APPENDIX: ANISOTROPIC PERMITTIVITY FROM ALIGNED ELLIPSOIDAL PORES

Conventions. SI units are used, and every k is a relative permittivity. The solid matrix is linear, isotropic and uniform, with k_m > 1. The pores are empty (k = 1) and fill a volume fraction p, with 0 < p < 1. Fields are static and the dielectric holds no free charge. The principal axes of all pores point along x, y and z, where z is the film normal. The index j stands for any one of these axes, and Σ is a sum over all three.

Problem 1. The depolarisation factors

An ellipsoid with semi-axes a_x, a_y, a_z carries a uniform charge density ρ in vacuum. By the classical theorem on the homogeneous ellipsoid, its interior potential is

φ = (ρ/2ε₀)(C − Σ L_j x_j²),

L_j = (a_x a_y a_z/2) ∫₀^∞ du / [(u + a_j²) Δ(u)],

Δ(u) = √[(u + a_x²)(u + a_y²)(u + a_z²)],

with C a constant. Show that the L_j sum to 1, and find the field inside the same ellipsoid when it instead carries a uniform polarisation P.

Solution. Inside the charge, Poisson's equation demands ∇²φ = −ρ/ε₀. The quadratic potential gives ∇²φ = −(ρ/ε₀) Σ L_j. Hence

L_x + L_y + L_z = 1.

Each integrand is positive, so each L_j lies between 0 and 1. Multiplying all semi-axes by a common factor t and replacing u by t²u leaves L_j unchanged. The factors therefore depend on the shape of the ellipsoid and not on its size.

A uniform polarisation is the limit of two overlapping ellipsoids of charge density +ρ and −ρ, displaced by +d/2 and −d/2, with d → 0 at fixed P = ρd. The field of a centred ellipsoid of density ρ is E_j = ρL_j x_j/ε₀. In the overlap the two fields add to

E_j = (ρL_j/ε₀)[(x_j − d_j/2) − (x_j + d_j/2)] = −L_j P_j/ε₀.

The polarised ellipsoid thus has a uniform internal field, opposed to P along each principal axis and weighted by L_j.

Problem 2. Factors of a disc-like pore

A pore has in-plane semi-axes a_x = a_y = a and a normal semi-axis a_z = ra, with 0 < r < 1. Find L_z and L_x in closed form, show that L_z > L_x, and evaluate both for r = 0.25.

Solution. Since size drops out, set a = 1. Then

L_z = (r/2) ∫₀^∞ du / [(u + 1)(u + r²)^(3/2)].

Put u + r² = t² and e² = 1 − r². With du = 2t dt this becomes

L_z = r ∫_r^∞ dt / [t²(t² + e²)].

The partial fractions 1/[t²(t² + e²)] = (1/e²)[1/t² − 1/(t² + e²)] give

L_z = (r/e²)[1/r − (1/e) arctan(e/r)].

Because r and e are the cosine and sine of one angle, arctan(e/r) = arccos r. Therefore

L_z = [1 − r arccos(r)/√(1 − r²)] / (1 − r²),
L_x = L_y = (1 − L_z)/2.

Subtracting the integral for L_x from that for L_z leaves

L_z − L_x = (r/2)(1 − r²) ∫₀^∞ du / [(u + 1)²(u + r²)^(3/2)],

which is positive for r < 1. As r → 0 the closed form gives L_z → 1 and L_x → 0, the values of a thin sheet. As r → 1 the three axes become equal, and the sum rule gives 1/3 for each factor.

For r = 0.25 the factors are L_z = 0.704 and L_x = 0.148.

Problem 3. One void in the matrix

A single ellipsoidal void lies in an unbounded matrix. Far from it the field is uniform and equal to E_m, along principal axis j. Find the field E_in inside the void.

Solution. Define an excess polarisation relative to the matrix,

Π = D − ε₀k_m E.

It vanishes in the matrix. In the void, where D = ε₀E_in, it equals

Π = −ε₀(k_m − 1)E_in.

With no free charge, ∇·D = 0, so

∇·(ε₀k_m E) = −∇·Π.

This is the vacuum equation of a body with polarisation Π, with ε₀ replaced by ε₀k_m. Try a uniform Π. By Problem 1 it adds −L_jΠ/(ε₀k_m) to the far field, so

E_in = E_m + L_j[(k_m − 1)/k_m]E_in.

The trial is consistent, since a uniform Π produces a uniform E_in. By the uniqueness theorem of electrostatics it is the solution. Solving for the internal field,

E_in = A_j E_m, with A_j = k_m / [k_m − L_j(k_m − 1)].

The denominator equals k_m(1 − L_j) + L_j, which is positive and smaller than k_m. Hence A_j > 1: the void holds a stronger field than the matrix far away. The factor A_j grows with L_j, from 1 at L_j = 0 to k_m at L_j = 1. For a sphere it is 3k_m/(2k_m + 1).

Problem 4. From one void to the porous film

The film contains many aligned voids of equal shape. As the Maxwell Garnett premise, let each void respond as in Problem 3, with E_m now the mean field in the matrix. Define k_j by ⟨D_j⟩ = ε₀k_j⟨E_j⟩, where ⟨ ⟩ is the average over the film volume. Find k_j and its values at L_j = 0 and L_j = 1.

Solution. Averaging over matrix and voids gives

⟨E_j⟩ = [(1 − p) + pA_j]E_m,
⟨D_j⟩ = ε₀[(1 − p)k_m + pA_j]E_m.

Their ratio can be written as

k_j = k_m − pA_j(k_m − 1) / [(1 − p) + pA_j].

Insert A_j and multiply numerator and denominator by k_m − L_j(k_m − 1). The denominator becomes

(1 − p)[k_m − L_j(k_m − 1)] + pk_m = k_m − (1 − p)L_j(k_m − 1).

The result is

k_j = k_m − p k_m(k_m − 1) / [k_m − (1 − p)L_j(k_m − 1)].

At L_j = 0 it reduces to k_j = (1 − p)k_m + p, the law of layers lying along the field. At L_j = 1 it reduces to 1/k_j = (1 − p)/k_m + p, the law of layers stacked along the field.

Between these ends the slope is

∂k_j/∂L_j = −p(1 − p)k_m(k_m − 1)² / [k_m − (1 − p)L_j(k_m − 1)]²,

which is negative. At fixed porosity, a larger depolarisation factor thus means a lower permittivity along that axis. The reason lies in Problem 3: a larger L_j puts a larger share of the field into the empty volume.

Problem 5. Anisotropy and a porosity free of shape

For disc-like pores, find k_x − k_z. Then eliminate the depolarisation factors to obtain p from k_m, k_x and k_z.

Solution. Write N_j = k_m − (1 − p)L_j(k_m − 1) for the denominator of Problem 4, so that

k_m − k_j = pk_m(k_m − 1)/N_j.

Since N_x − N_z = (1 − p)(k_m − 1)(L_z − L_x), the difference is

k_x − k_z = p(1 − p)k_m(k_m − 1)²(L_z − L_x) / (N_x N_z).

Every factor is positive for a disc, so k_x > k_z. The factor p(1 − p) makes the anisotropy vanish both without pores and without matrix.

For the porosity, add the three denominators and use Σ L_j = 1:

Σ N_j = 3k_m − (1 − p)(k_m − 1) = 2k_m + 1 + p(k_m − 1).

The same sum follows from the permittivities as pk_m(k_m − 1)S, with

S = 1/(k_m − k_z) + 2/(k_m − k_x).

Equating the two forms and solving for p gives

p = (2k_m + 1) / [(k_m − 1)(k_m S − 1)].

The pore aspect ratio has dropped out. For spheres all k_j equal one value k, S = 3/(k_m − k), and the formula becomes

p = (2k_m + 1)(k_m − k) / [(k_m − 1)(2k_m + k)].

Problem 6. Uniaxial collapse

A film starts with spherical pores of volume fraction p₀. It then loses a fraction s of its thickness at fixed lateral size, with 0 ≤ s < p₀. The solid keeps its volume and the number of pores stays the same. Each pore becomes a spheroid that keeps its in-plane semi-axis. Find the final porosity p and the aspect ratio r.

Solution. Take the initial film volume as 1. The final volume is 1 − s. The solid volume is conserved:

(1 − p)(1 − s) = 1 − p₀, so p = (p₀ − s)/(1 − s).

At fixed in-plane semi-axis the volume of a pore is proportional to its normal semi-axis. The total pore volume therefore falls from p₀ to rp₀. It also equals p(1 − s) = p₀ − s. Hence

r = 1 − s/p₀.

Collapse thus acts twice. It removes pore volume, and it flattens the pores that remain.

Problem 7. A collapsed methylsilsesquioxane film

A model methylsilsesquioxane film has an initial porosity p₀ = 0.4 in spherical pores and loses a fraction s = 0.3 of its thickness by uniaxial collapse. Its solid matrix has an assumed permittivity k_m = 2.8, which the collapse leaves unchanged. Find the permittivities before and after collapse, and follow the anisotropy as s varies.

Solution. Before collapse L_j = 1/3 on every axis, and Problem 4 gives the isotropic value k₀ = 1.97.

After collapse, Problem 6 gives p = 0.143 and r = 0.250. The pores are discs with L_z = 0.704 and L_x = 0.148. Inserting these factors into the result of Problem 4 yields

k_z = 2.38 along the film normal,
k_x = k_y = 2.52 in the film plane.

The same steps at smaller collapse give the following values for the model film.

s | p | r | L_z | k_z | k_x
0 | 0.4 | 1 | 1/3 | 1.97 | 1.97
0.1 | 0.333 | 0.750 | 0.413 | 2.07 | 2.11
0.2 | 0.250 | 0.500 | 0.527 | 2.20 | 2.29
0.3 | 0.143 | 0.250 | 0.704 | 2.38 | 2.52

Both permittivities rise down the table, and their difference widens. The widening cannot continue up to s = p₀. There p → 0, and by Problem 5 the anisotropy vanishes. It also vanishes at s = 0, where the pores are spheres. Since it is positive in between, it has a maximum. A numerical search places this maximum at s = 0.313, with k_x − k_z = 0.141.

Problem 8. What capacitors in this film register

The collapsed film of Problem 7 fills two ideal plate capacitors with uniform fields. In the first, the plates lie parallel to the film. In the second, the plates are the facing side walls of two neighbouring metal lines, normal to x. Find the error made when the permittivity from the first capacitor is used for the second. Separate the effects of lost porosity and pore shape on the line capacitance. Finally, find the porosity that the first capacitor would suggest if the pores were taken as spheres.

Solution. For plate area A and spacing d, the field of the first capacitor points along z and that of the second along x. Since both are principal axes,

C_film = ε₀k_z A/d,
C_line = ε₀k_x A/d.

Using k_z for the lines gives a capacitance that is too low by the fraction 1 − k_z/k_x, which is 5.55 %.

To separate the two effects, imagine spherical pores at the final porosity p = 0.143. Problem 4 with L_j = 1/3 then gives k_s = 2.48. The total rise of the in-plane permittivity splits as

k_x − k₀ = (k_s − k₀) + (k_x − k_s),

with 0.511 from lost porosity and 0.0350 from flattening. The loss of pore volume is the larger part, and flattening adds to it. Along z the first part is the same, but flattening contributes k_z − k_s = −0.105 and so offsets some of the rise. At equal geometry, collapse raises the line capacitance by the factor k_x/k₀ = 1.28.

The separation of lost porosity from flattening is plotted against the lost thickness fraction s, with p₀ = 0.4 and k_m = 2.8 held fixed. The rise of k_s above k₀ is the effect of lost porosity, while flattening lifts k_x above k_s and lowers k_z below it. The three curves draw together towards s = 0, where the pores are spheres, and towards s = p₀, where no pore volume is left.

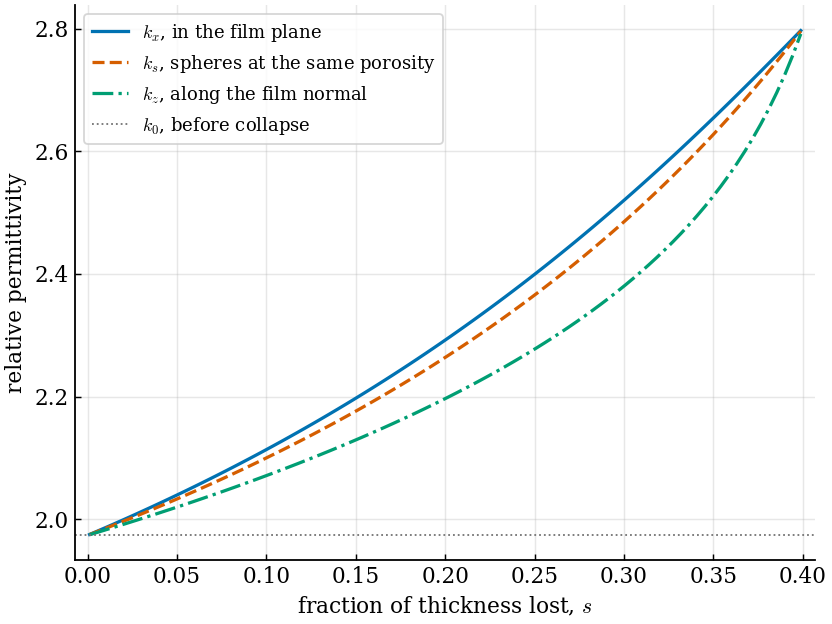

The spherical formula of Problem 5 with k = k_z returns an apparent porosity of 0.193, above the true 0.143. The sphere model has to add empty volume to reproduce a reduction that comes from pore shape. Using k_z and k_x together in the shape-free formula of Problem 5 returns p = 0.143, the porosity set by the collapse.

For this model film, the normal permittivity thus understates the coupling between lines and overstates the porosity. Both errors have the same origin: L_z exceeds 1/3, while L_x lies below it.